Dear Clara,

Two lines on either side of the optical phonon energy, with two different lifetimes, follow from one hole in a dot that exchanges a single quantum with the lattice. Below I derive the line energies, the coupling that separates them and the rate at which each state relaxes, and then put in numbers for a CdSe dot.

## Premises

I use SI units, with $e$ the elementary charge, and count hole energies upward from the lowest hole level.

1. The hole has one isotropic mass $m$ and sits in a spherical parabolic potential. Its lowest state is $s$, and the next level holds $p_x,p_y,p_z$.
2. The longitudinal optical (LO) phonons are bulk modes, all with the same energy $\hbar\omega$. The dielectric constants are isotropic, $\varepsilon_s$ at low frequency and $\varepsilon_\infty$ at high frequency.
3. The hole couples to these phonons through the Fröhlich interaction. I keep the states $|s,0\rangle$, $|p_i,0\rangle$ and $|s,1_{\mathbf q}\rangle$, where the second label gives the LO quanta, and of the interaction I keep the part that links $|p_i,0\rangle$ with $|s,1_{\mathbf q}\rangle$.
4. Cubic anharmonicity turns one LO quantum into two acoustic phonons and leaves the hole orbital unchanged. The lattice is at zero temperature, so the acoustic modes start empty.

With $l$ the oscillator length, the orbitals are

$$\psi_s=\frac{e^{-r^2/2l^2}}{\pi^{3/4}l^{3/2}},\qquad \psi_{p_z}=\frac{\sqrt2\,z}{l}\,\psi_s,\qquad D=\frac{\hbar^2}{ml^2},$$

where $D$ is the spacing between the $s$ and $p$ levels.

## One collective phonon

In a volume $\mathcal V$ the Fröhlich interaction reads

$$H_F=\sum_{\mathbf q}\left(C_q e^{i\mathbf q\cdot\mathbf r}a_{\mathbf q}+C_q^*e^{-i\mathbf q\cdot\mathbf r}a^\dagger_{\mathbf q}\right),\qquad |C_q|^2=\frac{e^2\hbar\omega}{2\varepsilon_0\varepsilon^*\mathcal V q^2},$$

$$\frac1{\varepsilon^*}=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.$$

The charge enters squared, so a hole and an electron with the same orbitals have the same $|C_q|^2$.

Take the hole in $p_z$. The amplitude for dropping to $s$ while emitting a phonon $\mathbf q$ is $M_{\mathbf q}=C_q^*\langle s|e^{-i\mathbf q\cdot\mathbf r}|p_z\rangle$. The density $\psi_s^2$ has the Fourier transform $e^{-q^2l^2/4}$, and a factor $z$ under the integral acts as $i\,\partial/\partial q_z$. Therefore

$$\langle s|e^{-i\mathbf q\cdot\mathbf r}|p_z\rangle=\frac{\sqrt2}{l}\,i\frac{\partial}{\partial q_z}e^{-q^2l^2/4}=-\frac{i q_z l}{\sqrt2}\,e^{-q^2l^2/4}.$$

Now collect all the emitted phonons in one normalised state,

$$|s,1\rangle=\frac1g\sum_{\mathbf q}M_{\mathbf q}|s,1_{\mathbf q}\rangle,\qquad g^2=\sum_{\mathbf q}|M_{\mathbf q}|^2 .$$

By construction the Hamiltonian gives

$$H|p_z,0\rangle=D|p_z,0\rangle+g|s,1\rangle .$$

Every $|s,1_{\mathbf q}\rangle$ has the same energy $\hbar\omega$, so their superposition has that energy too. Its coupling back to $p_z$ is $\sum_{\mathbf q}|M_{\mathbf q}|^2/g=g$. Its coupling to $p_x$ contains $\sum_{\mathbf q}q_xq_z(\dots)$ with a factor that depends on $q$ alone. This sum vanishes because the terms at $q_x$ and $-q_x$ cancel, and the same holds for $p_y$. Hence

$$H|s,1\rangle=\hbar\omega|s,1\rangle+g|p_z,0\rangle .$$

The two states close among themselves. The $p_x$ and $p_y$ states each have their own collective partner with the same $g$, and the one-phonon states orthogonal to the three partners stay at $\hbar\omega$.

## The coupling strength

Replace the sum over $\mathbf q$ by $\mathcal V\int d^3q/(2\pi)^3$:

$$g^2=\frac{e^2\hbar\omega}{2\varepsilon_0\varepsilon^*}\int\frac{d^3q}{(2\pi)^3}\,\frac{1}{q^2}\,\frac{q_z^2l^2}{2}\,e^{-q^2l^2/2}.$$

The rest of the integrand is isotropic, so $q_z^2$ may be replaced by $q^2/3$. This cancels the $1/q^2$ and leaves a Gaussian integral, $\int d^3q\,e^{-q^2l^2/2}=(2\pi)^{3/2}/l^3$. Thus

$$g^2=\frac{e^2\hbar\omega}{2\varepsilon_0\varepsilon^*}\cdot\frac{l^2}{6}\cdot\frac{1}{(2\pi)^{3/2}l^3}
=\frac{\hbar\omega\,e^2}{6\sqrt{2\pi}\;4\pi\varepsilon_0\varepsilon^*\,l}.$$

At fixed $\hbar\omega$ and $\varepsilon^*$, a smaller dot has the larger coupling, as $g\propto l^{-1/2}$.

## The anticrossing

In the basis $|p_z,0\rangle,\,|s,1\rangle$ the Hamiltonian is

$$H=\begin{pmatrix}D&g\\ g&\hbar\omega\end{pmatrix}.$$

Its eigenvalues solve $(E-D)(E-\hbar\omega)=g^2$. With the detuning $\delta=D-\hbar\omega$,

$$E_\pm=\frac{D+\hbar\omega}{2}\pm R,\qquad R=\sqrt{\frac{\delta^2}{4}+g^2}.$$

These are the polaron energies above $|s,0\rangle$. At fixed $g$ their separation $2R$ is smallest at $\delta=0$, where it equals $2g$.

You can invert this for measured energies. The sum of the roots gives $D=E_++E_--\hbar\omega$. Inserting this $D$ into $E_+E_-=D\hbar\omega-g^2$ gives

$$g^2=(E_+-\hbar\omega)(\hbar\omega-E_-).$$

An eigenvector with amplitude $c_p$ on $|p_z,0\rangle$ and $c_s$ on $|s,1\rangle$ obeys $(E-D)c_p=g\,c_s$. Its phonon fraction $F=|c_s|^2$ is therefore

$$F=\frac{(E-D)^2}{(E-D)^2+g^2}=\frac{E-D}{2E-D-\hbar\omega},$$

where the second form uses $g^2=(E-D)(E-\hbar\omega)$. With $E_\pm-D=-\delta/2\pm R$ this becomes

$$F_\pm=\frac12\left(1\mp\frac{\delta}{2R}\right).$$

The two fractions add up to one. At $\delta=0$ each polaron is half phonon.

## Relaxation through the phonon part

The polarons are stationary states of $H$, so relaxation needs the anharmonic term $H_A$. Let $f$ be a pair of acoustic phonons with energy $E_f$, and let $V_f=\langle s,f|H_A|s,1\rangle$. Since $H_A$ does not change the orbital, the component $|p_z,0\rangle$ has no matrix element to $|s,f\rangle$. Hence $|\langle s,f|H_A|\pm\rangle|^2=F_\pm|V_f|^2$, and Fermi's golden rule gives

$$W_\pm=\frac{2\pi}{\hbar}\sum_f F_\pm|V_f|^2\,\delta(E_\pm-E_f)=F_\pm\,\Gamma(E_\pm),$$

$$\Gamma(E)=\frac{2\pi}{\hbar}\sum_f|V_f|^2\,\delta(E-E_f).$$

The rule requires a continuum of pairs and a width $\hbar\Gamma$ small against both $2R$ and $E_\pm$. The acoustic pair carries away the full polaron energy, which is why $\Gamma$ is taken at $E_\pm$ and not at $\hbar\omega$.

To get $\Gamma(E)$ I take a simple model: one isotropic acoustic branch with energy $\hbar uk$ up to a top energy $E_{\rm top}$. A phonon $\mathbf q$ decays into $\mathbf k$ and $\mathbf q-\mathbf k$, and I neglect $q$ against $k$. Each $\mathbf q$ in the collective state then has the same decay rate, and the weights $|M_{\mathbf q}|^2/g^2$ add up to one.

Let $H_A$ be linear in the optical displacement and quadratic in the acoustic strain. The displacement per acoustic quantum scales as $k^{-1/2}$, so the strain scales as $k^{1/2}$. The product of two strains gives $|V_f|^2\propto k^2$, and the number of pairs contributes $k^2\,dk$. Therefore

$$\Gamma(E)\propto\int k^4\,\delta(E-2\hbar uk)\,dk=\frac{E^4}{(2\hbar u)^5},\qquad
\Gamma(E)=\frac{1}{\tau_0}\left(\frac{E}{\hbar\omega}\right)^4,$$

for $0<E<2E_{\rm top}$, where $\tau_0$ is the lifetime of an uncoupled LO phonon. The relaxation rate is

$$W_\pm=\frac{1}{2\tau_0}\left(1\mp\frac{\delta}{2R}\right)\left(\frac{E_\pm}{\hbar\omega}\right)^4 .$$

Because $g\neq0$ makes both fractions positive, relaxation does not require $D=\hbar\omega$. It requires a polaron energy that two acoustic phonons can carry.

## Numbers for a CdSe dot

Take a hole level spacing $D=27$ meV. The compiled dielectric constants of wurtzite CdSe at 300 K are $\varepsilon_s=9.5$ and $\varepsilon_\infty=6.1$ (Rakita 2019). No direction is given there, and I use them as the isotropic constants of the model. The other parameters are assumed: $\hbar\omega=26$ meV, $m=0.5$ free-electron masses, $\tau_0=5$ ps and $E_{\rm top}=20$ meV.

The steps give:

- oscillator length $l=\hbar/\sqrt{mD}=2.38$ nm
- effective constant $\varepsilon^*=17.0$
- coupling $g=7.84$ meV
- separation $2R=15.7$ meV

| | upper polaron | lower polaron |
|---|---|---|
| energy $E_\pm$ (meV) | 34.4 | 18.6 |
| phonon fraction $F_\pm$ | 0.468 | 0.532 |
| $1/\Gamma(E_\pm)$ (ps) | 1.64 | 18.9 |
| lifetime $1/W_\pm$ (ps) | 3.50 | 35.6 |

Half of $E_+$ is 17.2 meV, below the assumed top of the acoustic branch, so both decays are open. The larger width, $\hbar\Gamma(E_+)=0.401$ meV, is less than a tenth of $2R$ and of $E_-$, as the golden rule requires.

The upper polaron has the smaller phonon fraction, yet it relaxes faster, by a factor of 10.2. Had I evaluated $\Gamma$ at $\hbar\omega$, the lifetimes would have come out as 10.7 ps for the upper and 9.40 ps for the lower state, in the opposite order. In this model dot, the energy at which the anharmonic decay is evaluated decides which of your two lines belongs to the longer-lived state.

Taking $\Gamma$ at $E_\pm$ and not at $\hbar\omega$ is the step illustrated here: the lifetimes from both choices are plotted against the level spacing $D$, with $\hbar\omega=26$ meV, $m=0.5$ free-electron masses, $\tau_0=5$ ps and the dielectric constants above held fixed, while $l$ and $g$ follow $D$. With $\Gamma(\hbar\omega)$ the two lifetimes cross at $D=\hbar\omega$, whereas with $\Gamma(E_\pm)$ the lower polaron lives longer over the whole range shown.

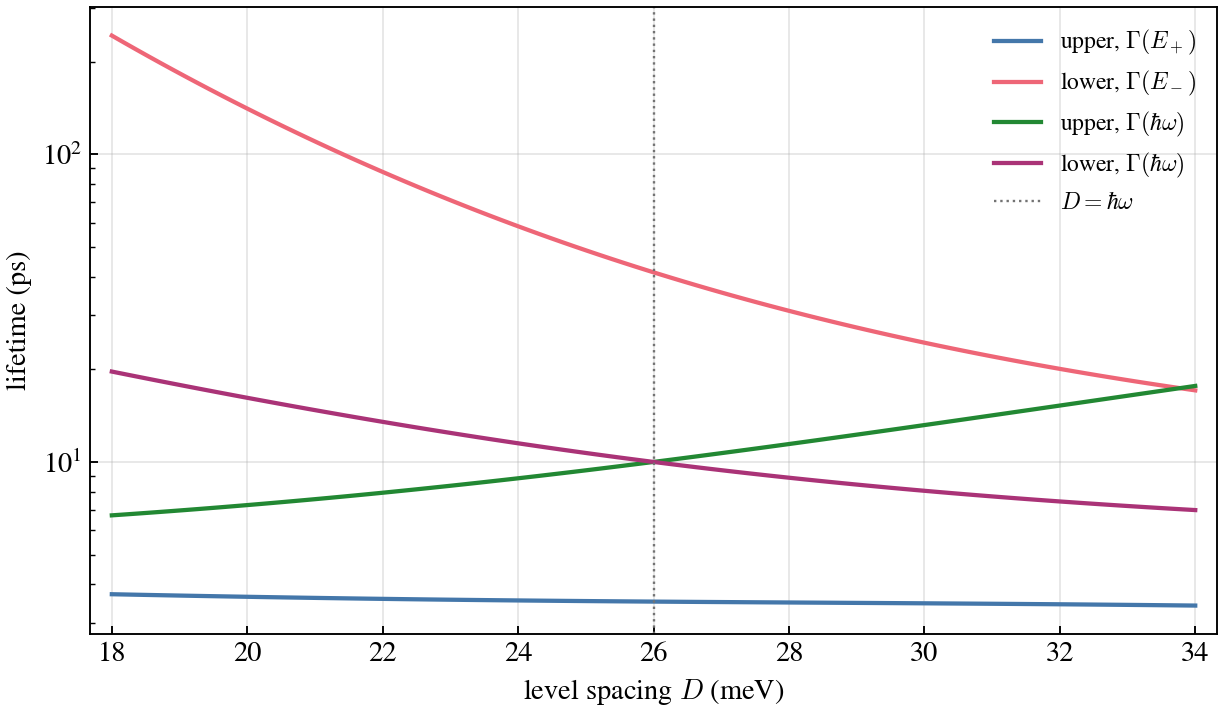

Yours,
Tomas